# The Fröhlich Hamiltonian and its coupling constant

An electron in a polar crystal interacts with the electric field of longitudinal optical (LO) vibrations. The problems below derive this interaction from the dielectric constants, reduce it to one dimensionless number $\alpha$, and evaluate that number for AgBr.

**Premises and conventions.** SI units are used, and the electron has charge $-e$ with $e>0$. The crystal is an isotropic continuum with one polar optical branch without dispersion. Its static and high-frequency dielectric constants are $\varepsilon_s$ and $\varepsilon_\infty$, with $\varepsilon_s>\varepsilon_\infty$; the vacuum permittivity is $\varepsilon_{\rm vac}$. Retardation is omitted, so electric fields are curl-free. The electron moves in a parabolic band of mass $m$. Fields are periodic in a volume $\mathcal V$, and the component $\mathbf q=0$ is left out. The abbreviation

$$\kappa=\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}$$

is used throughout.

## Problem 1. From dielectric constants to the LO frequency

Let $\mathbf w$ be the relative displacement of the two ions of a cell, multiplied by the square root of the reduced mass density. The kinetic energy density is then $\tfrac12\dot{\mathbf w}^2$. In a field $\mathbf E$ take the energy density

$$U=\tfrac12\omega_T^2\mathbf w^2-\gamma\,\mathbf w\cdot\mathbf E-\tfrac12\varepsilon_{\rm vac}(\varepsilon_\infty-1)\mathbf E^2,\qquad \gamma>0 .$$

Find $\gamma$ from the dielectric constants. Then find the frequency $\omega$ of free longitudinal vibrations and the field that accompanies them.

### Solution

The force on $\mathbf w$ is $-\partial U/\partial\mathbf w$ and the polarisation is $-\partial U/\partial\mathbf E$:

$$\ddot{\mathbf w}=-\omega_T^2\mathbf w+\gamma\mathbf E,\qquad
\mathbf P=\gamma\mathbf w+\varepsilon_{\rm vac}(\varepsilon_\infty-1)\mathbf E .$$

For a field oscillating at frequency $\nu$, the first equation gives $\mathbf w=\gamma\mathbf E/(\omega_T^2-\nu^2)$. Inserting this in $\mathbf D=\varepsilon_{\rm vac}\mathbf E+\mathbf P$ gives

$$\varepsilon(\nu)=\varepsilon_\infty+\frac{\gamma^2}{\varepsilon_{\rm vac}(\omega_T^2-\nu^2)} .$$

The condition $\varepsilon(0)=\varepsilon_s$ fixes $\gamma^2=\varepsilon_{\rm vac}(\varepsilon_s-\varepsilon_\infty)\omega_T^2$.

Without free charge, the longitudinal part of $\mathbf D$ vanishes. Hence $\varepsilon_{\rm vac}\varepsilon_\infty\mathbf E+\gamma\mathbf w=0$, or

$$\mathbf E=-g\,\mathbf w,\qquad g=\frac{\gamma}{\varepsilon_{\rm vac}\varepsilon_\infty}.$$

This field adds to the restoring force:

$$\omega^2=\omega_T^2+\frac{\gamma^2}{\varepsilon_{\rm vac}\varepsilon_\infty}
=\omega_T^2\,\frac{\varepsilon_s}{\varepsilon_\infty},$$

which is the Lyddane–Sachs–Teller relation. Eliminating $\omega_T$ from $g$ gives

$$g^2=\frac{(\varepsilon_s-\varepsilon_\infty)\,\omega_T^2}{\varepsilon_{\rm vac}\varepsilon_\infty^2}
=\frac{\omega^2}{\varepsilon_{\rm vac}}\,\frac{\varepsilon_s-\varepsilon_\infty}{\varepsilon_\infty\varepsilon_s}
=\frac{\omega^2\kappa}{\varepsilon_{\rm vac}} .$$

At a given LO frequency, the field per unit of $\mathbf w$ is thus proportional to $\sqrt\kappa$.

## Problem 2. The energy of an electron in the lattice field

Place an electron at $\mathbf r$. Show that one interaction energy, $-e\phi(\mathbf r)$ with $\nabla\phi=g\mathbf w$, describes both the force of the lattice on the electron and the force of the electron on the lattice.

### Solution

The electron produces a longitudinal displacement field with $\nabla\cdot\mathbf D=-e\,\delta(\mathbf r'-\mathbf r)$, up to the omitted uniform component. The polarisation equation now gives

$$\mathbf E=\frac{\mathbf D}{\varepsilon_{\rm vac}\varepsilon_\infty}-g\mathbf w .$$

The first term is the electron's own field, screened by $\varepsilon_\infty$. Its self-energy does not depend on $\mathbf r$ in a homogeneous medium and is absorbed in the band energy. The second term is the lattice field $-\nabla\phi$. It exerts the force $-e(-\nabla\phi)=e\nabla\phi$, which is the force derived from the energy $-e\phi(\mathbf r)$.

For the lattice, insertion of $\mathbf E$ in the equation of motion gives

$$\ddot{\mathbf w}=-\omega^2\mathbf w+g\mathbf D .$$

The driving term follows from the energy $-g\int\mathbf w\cdot\mathbf D\,d^3r'$. Integration by parts with periodic boundary conditions turns it into

$$-\int\nabla\phi\cdot\mathbf D\,d^3r'=\int\phi\,\nabla\cdot\mathbf D\,d^3r'=-e\phi(\mathbf r).$$

Both forces therefore come from the same term, which enters the Hamiltonian once.

## Problem 3. Quantising the longitudinal field

Show that

$$\mathbf w(\mathbf r)=\sum_{\mathbf q}\sqrt{\frac{\hbar}{2\omega\mathcal V}}\;\hat{\mathbf q}\left(a_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}+a^\dagger_{\mathbf q}e^{-i\mathbf q\cdot\mathbf r}\right),\qquad [a_{\mathbf q},a^\dagger_{\mathbf q'}]=\delta_{\mathbf q\mathbf q'},$$

gives oscillators of energy $\hbar\omega$, and derive the electron–phonon interaction.

### Solution

The momentum density conjugate to $\mathbf w$ is

$$\boldsymbol\Pi=\dot{\mathbf w}=-i\omega\sum_{\mathbf q}\sqrt{\frac{\hbar}{2\omega\mathcal V}}\;\hat{\mathbf q}\left(a_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}-a^\dagger_{\mathbf q}e^{-i\mathbf q\cdot\mathbf r}\right).$$

The commutator follows from that of the $a_{\mathbf q}$:

$$[w_i(\mathbf r),\Pi_j(\mathbf r')]=\frac{i\hbar}{\mathcal V}\sum_{\mathbf q}\hat q_i\hat q_j\,e^{i\mathbf q\cdot(\mathbf r-\mathbf r')} .$$

This is $i\hbar$ times the longitudinal delta function, as canonical quantisation requires.

In the energy $\tfrac12\int(\boldsymbol\Pi^2+\omega^2\mathbf w^2)\,d^3r$, the products $a_{\mathbf q}a_{-\mathbf q}$ and $a^\dagger_{\mathbf q}a^\dagger_{-\mathbf q}$ have opposite signs in the two terms and cancel. The remaining products add:

$$H_{\rm ph}=\sum_{\mathbf q}\frac{\hbar\omega}{2}\left(a_{\mathbf q}a^\dagger_{\mathbf q}+a^\dagger_{\mathbf q}a_{\mathbf q}\right)=\sum_{\mathbf q}\hbar\omega\left(a^\dagger_{\mathbf q}a_{\mathbf q}+\tfrac12\right).$$

Integrating $\nabla\phi=g\mathbf w$ divides each $e^{i\mathbf q\cdot\mathbf r}$ term by $iq$. Therefore

$$H_{\rm int}=-e\phi=\sum_{\mathbf q}\left(V_{\mathbf q}\,a_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}+\text{h.c.}\right),\qquad
V_{\mathbf q}=\frac{ieg}{q}\sqrt{\frac{\hbar}{2\omega\mathcal V}} .$$

With $g^2$ from Problem 1,

$$|V_{\mathbf q}|^2=\frac{e^2\hbar\omega\,\kappa}{2\varepsilon_{\rm vac}\mathcal V q^2}.$$

The factor $1/q$ in $V_{\mathbf q}$ arises because the potential is the integral of a field whose amplitude per mode does not depend on $q$.

## Problem 4. A static test of the normalisation

Hold two electrons fixed at distance $r$. Show that $|V_{\mathbf q}|^2$ turns their repulsion screened by $\varepsilon_\infty$ into the repulsion screened by $\varepsilon_s$.

### Solution

For fixed positions $\mathbf r_1,\mathbf r_2$, each mode has the Hamiltonian

$$\hbar\omega\,a^\dagger_{\mathbf q}a_{\mathbf q}+F_{\mathbf q}a_{\mathbf q}+F^*_{\mathbf q}a^\dagger_{\mathbf q},\qquad
F_{\mathbf q}=V_{\mathbf q}\left(e^{i\mathbf q\cdot\mathbf r_1}+e^{i\mathbf q\cdot\mathbf r_2}\right),$$

apart from its zero-point energy. The shifted operator $b_{\mathbf q}=a_{\mathbf q}+F^*_{\mathbf q}/\hbar\omega$ obeys the same commutation rule and completes the square:

$$\hbar\omega\,b^\dagger_{\mathbf q}b_{\mathbf q}-\frac{|F_{\mathbf q}|^2}{\hbar\omega}.$$

The lowest energy of the mode is $-|F_{\mathbf q}|^2/\hbar\omega$, where $|F_{\mathbf q}|^2=2|V_{\mathbf q}|^2[1+\cos\mathbf q\cdot(\mathbf r_1-\mathbf r_2)]$. With a cutoff on $q$, the first term in the bracket gives a constant self-energy, which is dropped. In the second term the cutoff is then lifted. For large $\mathcal V$,

$$U_{\rm ph}(r)=-\frac{e^2\kappa}{\varepsilon_{\rm vac}}\int\frac{d^3q}{(2\pi)^3}\,\frac{e^{i\mathbf q\cdot\mathbf r}}{q^2}
=-\frac{e^2\kappa}{2\pi^2\varepsilon_{\rm vac}}\int_0^\infty\frac{\sin qr}{qr}\,dq
=-\frac{e^2\kappa}{4\pi\varepsilon_{\rm vac}r}.$$

Adding the direct repulsion gives

$$\frac{e^2}{4\pi\varepsilon_{\rm vac}r}\left(\frac1{\varepsilon_\infty}-\kappa\right)=\frac{e^2}{4\pi\varepsilon_{\rm vac}\varepsilon_s r}.$$

The phonons supply the ionic part of static screening, and this fixes the prefactor of $|V_{\mathbf q}|^2$ independently of the field expansion.

## Problem 5. One dimensionless coupling constant

Measure energy in units of $\hbar\omega$ and length in units of $r_p=\sqrt{\hbar/2m\omega}$. Show that the electron–phonon Hamiltonian then contains one material parameter, $\alpha$, apart from the scaled volume.

### Solution

Set $\mathbf r=r_p\boldsymbol\rho$, $\mathbf k=r_p\mathbf q$ and $v=\mathcal V/r_p^3$. Since $\hbar^2/2mr_p^2=\hbar\omega$, the kinetic energy becomes $-\hbar\omega\nabla_\rho^2$. The squared interaction coefficient becomes

$$\frac{|V_{\mathbf q}|^2}{(\hbar\omega)^2}=\frac{e^2\kappa}{2\varepsilon_{\rm vac}\hbar\omega r_p}\,\frac{1}{v k^2}\equiv\frac{4\pi\alpha}{v k^2}.$$

This defines

$$\alpha=\frac{e^2\kappa}{8\pi\varepsilon_{\rm vac}\hbar\omega r_p}
=\frac{e^2}{4\pi\varepsilon_{\rm vac}\hbar}\sqrt{\frac{m}{2\hbar\omega}}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right).$$

In the original units the Fröhlich Hamiltonian is

$$H=\frac{\mathbf p^2}{2m}+\sum_{\mathbf q}\hbar\omega\,a^\dagger_{\mathbf q}a_{\mathbf q}+\sum_{\mathbf q}\left(V_{\mathbf q}a_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}+\text{h.c.}\right),\qquad
|V_{\mathbf q}|^2=(\hbar\omega)^2\frac{4\pi\alpha r_p}{\mathcal V q^2},$$

with energies measured from the band minimum plus the zero-point energy. The phase of $V_{\mathbf q}$ can be absorbed in $a_{\mathbf q}$, so the spectrum depends on its modulus. After scaling, the coefficients contain $\alpha$ and $v$; in the limit $v\to\infty$, $\alpha$ is the remaining parameter.

The definition also has a direct electrostatic meaning: $2\alpha\hbar\omega=e^2\kappa/(4\pi\varepsilon_{\rm vac}r_p)$. By Problem 4, this is the magnitude of the phonon-mediated attraction between two fixed electrons at distance $r_p$.

## Problem 6. What $\alpha$ says about the ground state

Use a product of coherent phonon states at zero total momentum to find an upper bound on the ground-state energy. Find the mean number of phonons in this trial state.

### Solution

The unitary operator $S=\exp(-i\sum_{\mathbf q}\mathbf q\cdot\mathbf r\,a^\dagger_{\mathbf q}a_{\mathbf q})$ gives

$$S^{-1}a_{\mathbf q}S=a_{\mathbf q}e^{-i\mathbf q\cdot\mathbf r},\qquad
S^{-1}\mathbf pS=\mathbf p-\sum_{\mathbf q}\hbar\mathbf q\,a^\dagger_{\mathbf q}a_{\mathbf q}.$$

The transformed Hamiltonian no longer contains $\mathbf r$, and $\mathbf p$ now represents the conserved total momentum. At zero total momentum,

$$H_0=\frac{1}{2m}\left(\sum_{\mathbf q}\hbar\mathbf q\,a^\dagger_{\mathbf q}a_{\mathbf q}\right)^2+\sum_{\mathbf q}\hbar\omega\,a^\dagger_{\mathbf q}a_{\mathbf q}+\sum_{\mathbf q}(V_{\mathbf q}a_{\mathbf q}+\text{h.c.}).$$

Take a normalised coherent state with $a_{\mathbf q}|f\rangle=f_{\mathbf q}|f\rangle$ and $|f_{\mathbf q}|=|f_{-\mathbf q}|$. Normal ordering the square produces a one-phonon term $\hbar^2q^2a^\dagger_{\mathbf q}a_{\mathbf q}/2m$ and a two-phonon term. The expectation value of the latter is $(\sum_{\mathbf q}\hbar\mathbf q|f_{\mathbf q}|^2)^2/2m=0$ by symmetry. Thus

$$\langle H_0\rangle=\sum_{\mathbf q}\left[\left(\hbar\omega+\frac{\hbar^2q^2}{2m}\right)|f_{\mathbf q}|^2+V_{\mathbf q}f_{\mathbf q}+V^*_{\mathbf q}f^*_{\mathbf q}\right].$$

The minimum lies at $f_{\mathbf q}=-V^*_{\mathbf q}/(\hbar\omega+\hbar^2q^2/2m)$, which satisfies the assumed symmetry. With $x=qr_p$ and large $\mathcal V$, the variational theorem gives

$$E_0\le-\sum_{\mathbf q}\frac{|V_{\mathbf q}|^2}{\hbar\omega+\hbar^2q^2/2m}
=-\frac{2\alpha\hbar\omega}{\pi}\int_0^\infty\frac{dx}{1+x^2}=-\alpha\hbar\omega .$$

The mean phonon number in the trial state is

$$\bar N=\sum_{\mathbf q}|f_{\mathbf q}|^2=\frac{2\alpha}{\pi}\int_0^\infty\frac{dx}{(1+x^2)^2}=\frac\alpha2 .$$

The coherent state has Poisson statistics, so its weight without phonons is $e^{-\alpha/2}$. No expansion in small $\alpha$ was made in obtaining the energy bound.

## Problem 7. An electron in AgBr

Compiled values for AgBr at 300 K are $\varepsilon_s=$ 12.5, $\varepsilon_\infty=$ 4.7 and an LO wavenumber of 129.9 cm$^{-1}$ (Rakita 2019). The compiled lattice constant is 5.772 Å (Jana 2018). Describe the electron by an assumed isotropic band mass of 0.17 $m_e$, where $m_e$ is the free-electron mass. Calculate $\alpha$, the length $r_p$ and the energy bound. Test the dielectric data against the compiled TO wavenumber of 79 cm$^{-1}$ at 290 K (Hadni 1968).

### Solution

**Dielectric data.** The relation of Problem 1 predicts a TO wavenumber of

$$\tilde\nu_T=\tilde\nu_L\sqrt{\varepsilon_\infty/\varepsilon_s},$$

which is 79.7 cm$^{-1}$. It differs from the compiled value by 0.83 percent. The three values that enter $\alpha$ are therefore consistent with the one-branch model at this level.

**Coupling constant.** The wavenumber is converted by $\omega=2\pi c\tilde\nu_L$. The formulas of Problems 5 and 6 then give the following values for the model with the assumed mass.

| Quantity | Value |
|---|---|
| $\hbar\omega$ | 16.1 meV |
| $\kappa$ | 0.133 |
| $r_p$ | 3.73 nm |
| $\alpha$ | 1.59 |
| $-\alpha\hbar\omega$, upper bound on $E_0$ | −25.6 meV |
| $\bar N=\alpha/2$ | 0.796 |
| $e^{-\alpha/2}$ | 0.451 |

More than half of the trial state's weight contains at least one phonon. The model electron is accordingly treated with the variational state, whose energy bound does not require a small phonon number.

**Role of the mass.** At fixed dielectric constants and LO frequency, $\alpha\propto\sqrt m$. A prescribed coupling of 1.6 corresponds to

$$m=\frac{2\hbar\omega}{\kappa^2}\left(\frac{4\pi\varepsilon_{\rm vac}\hbar\,\alpha}{e^2}\right)^2,$$

which is 0.172 $m_e$. The assumed mass thus places the model close to this coupling.

The band mass $m$ is varied in the plot of $\alpha$, while $\varepsilon_s=$ 12.5, $\varepsilon_\infty=$ 4.7 and the LO wavenumber of 129.9 cm$^{-1}$ are held fixed. The curve rises ever more slowly with $m$ and passes close to the point where the lines for the assumed mass of 0.17 $m_e$ and the prescribed coupling of 1.6 cross.

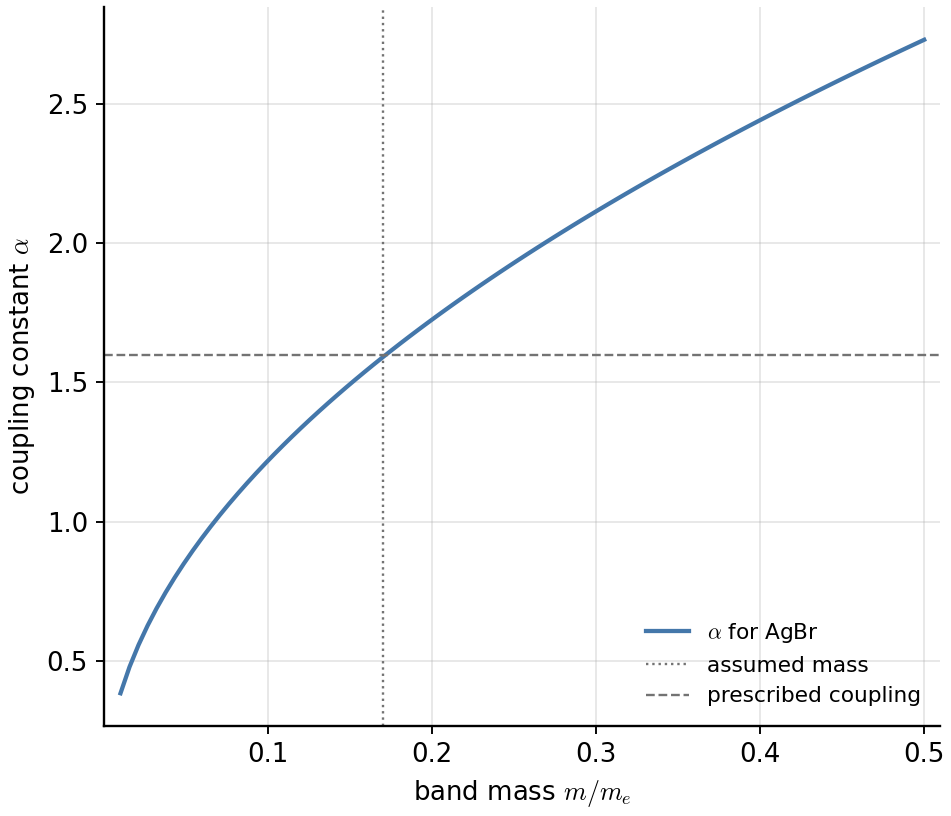

**Continuum premise.** The length $r_p$ equals 6.46 lattice constants. The contribution of wave numbers above $\pi/a$ to the energy bound follows from the integral in Problem 6:

$$\frac2\pi\int_{\pi r_p/a}^{\infty}\frac{dx}{1+x^2}=1-\frac2\pi\arctan\frac{\pi r_p}{a}.$$

This fraction is 3.1 percent. The sphere $q<\pi/a$ lies inside the first Brillouin zone of the rock-salt lattice, whose nearest faces are at $q=\sqrt3\,\pi/a$. In this model, the energy bound therefore comes predominantly from wave vectors inside the zone.